# Range bound of a SPAD limited by dark counts

**Model and conventions**

- Germanium-on-silicon SPAD, Gaussian timing response, full width at half maximum 300 ps. Standard deviation: $s=\mathrm{FWHM}/(2\sqrt{2\ln 2})$ = 127 ps.
- $M$ = 10⁸ identical laser cycles. Assumed per cycle: $n$ = 10⁻⁵ mean signal counts and a uniform dark-count density $b_1$ = 10⁶ s⁻¹.
- Sums over all cycles: $N=Mn$ = 1000 signal counts, $b=Mb_1$ = 1.00 × 10¹⁴ s⁻¹.
- Counts are independent and Poissonian, without dead time. $N$, $b$ and $s$ are known; the delay $\tau$ is estimated without bias. The time window is wide enough to integrate over the whole line.
- Range in vacuum: $d=c\tau/2$. $\sigma_d$ denotes the lower bound on its standard deviation.

## Wrong attempt

**This attempt is wrong.**

1. Per cycle, the peak signal density $n/(s\sqrt{2\pi})$ is 0.0313 of $b_1$, so take the background-dominated limit.
2. Insert the signal total and the dark-count density:

$$\sigma_d=\frac{c}{2N}\sqrt{4\sqrt{\pi}\,b_1s^3}$$

3. Result: 0.574 µm.

## Symptom

Without background, the same $N$ counts give $cs/(2\sqrt N)$ = 0.604 mm. The attempt falls below this, as if dark counts improved the ranging.

The scaling fails too. At fixed $n$ and $b_1$ the attempt gives $\sigma_d\propto 1/M$. Information from independent cycles adds, which requires $\sigma_d\propto 1/\sqrt M$.

## Faulty line

Line 2: $N$ is summed over $M$ cycles, $b_1$ belongs to one cycle. The density that goes with $N$ is $b=Mb_1$.

## Mended derivation

Summed count density, with $g$ the normalised Gaussian of standard deviation $s$:

$$\lambda(t)=N\,g(t-\tau)+b$$

A narrow bin of width $\Delta t$ holds $k$ counts with mean $\mu=\lambda\,\Delta t$. Its score is

$$\frac{\partial\ln P}{\partial\tau}=\left(\frac{k}{\mu}-1\right)\frac{\partial\mu}{\partial\tau}$$

Since $\operatorname{Var}k=\mu$, the score has variance $(\partial_\tau\mu)^2/\mu$. Summing over independent bins and letting $\Delta t\to0$:

$$I=\int_{-\infty}^{\infty}\frac{[N g'(t)]^2}{N g(t)+b}\,dt,\qquad \operatorname{Var}d\ge\frac{(c/2)^2}{I}$$

Any $b>0$ enlarges the denominator, lowers $I$ and raises the bound. This proves the first symptom.

Use $g'=-tg/s^2$.

**No background**, $b=0$:

$$I=\frac{N}{s^4}\int t^2g\,dt=\frac{N}{s^2},\qquad \sigma_d=\frac{cs}{2\sqrt N}$$

**Dominant background**, $b\gg N/(s\sqrt{2\pi})$:

$$I\simeq\frac{N^2}{bs^4}\int t^2g^2\,dt=\frac{N^2}{4\sqrt\pi\,b\,s^3},\qquad \sigma_d\simeq\frac{c}{2N}\sqrt{4\sqrt\pi\,b\,s^3}$$

**Check by cycles:** one cycle contributes

$$I_1=\int\frac{(ng')^2}{ng+b_1}\,dt$$

Multiplying by $M$ gives $MI_1=I$ when $N=Mn$ and $b=Mb_1$.

The bound $\sigma_d$ is plotted against the dark-count density $b_1$ per cycle, with $M$ = 10⁸, $n$ = 10⁻⁵ and a full width at half maximum of 300 ps held fixed. The full integral stays above both limits: it approaches the background-free value at small $b_1$ and the dominant-background line at large $b_1$. The vertical line marks where the dark-count density equals the peak signal density.

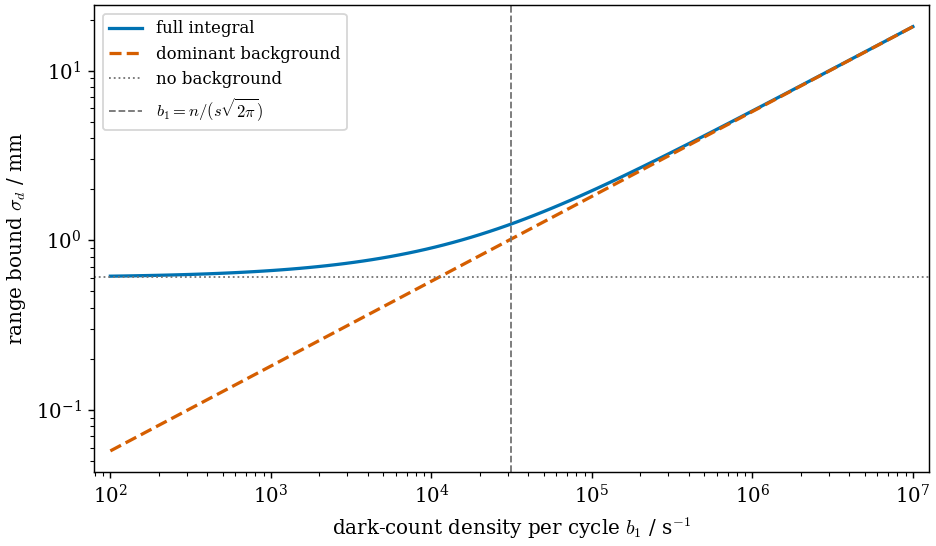

## Size of the error

| Calculation | $\sigma_d$ / mm |
|---|---:|
| Wrong: $N$ with $b_1$ | 5.74 × 10⁻⁴ |
| Mended limit: $N$ with $b$ | 5.74 |
| Full integral: $N$ with $b$ | 5.79 |

In the background-dominated formula the slip makes $\sigma_d$ too small by $\sqrt{b/b_1}=\sqrt M$ = 10000. Against the full integral the factor is 1.01 × 10⁴. These values belong to the model with the assumed count densities.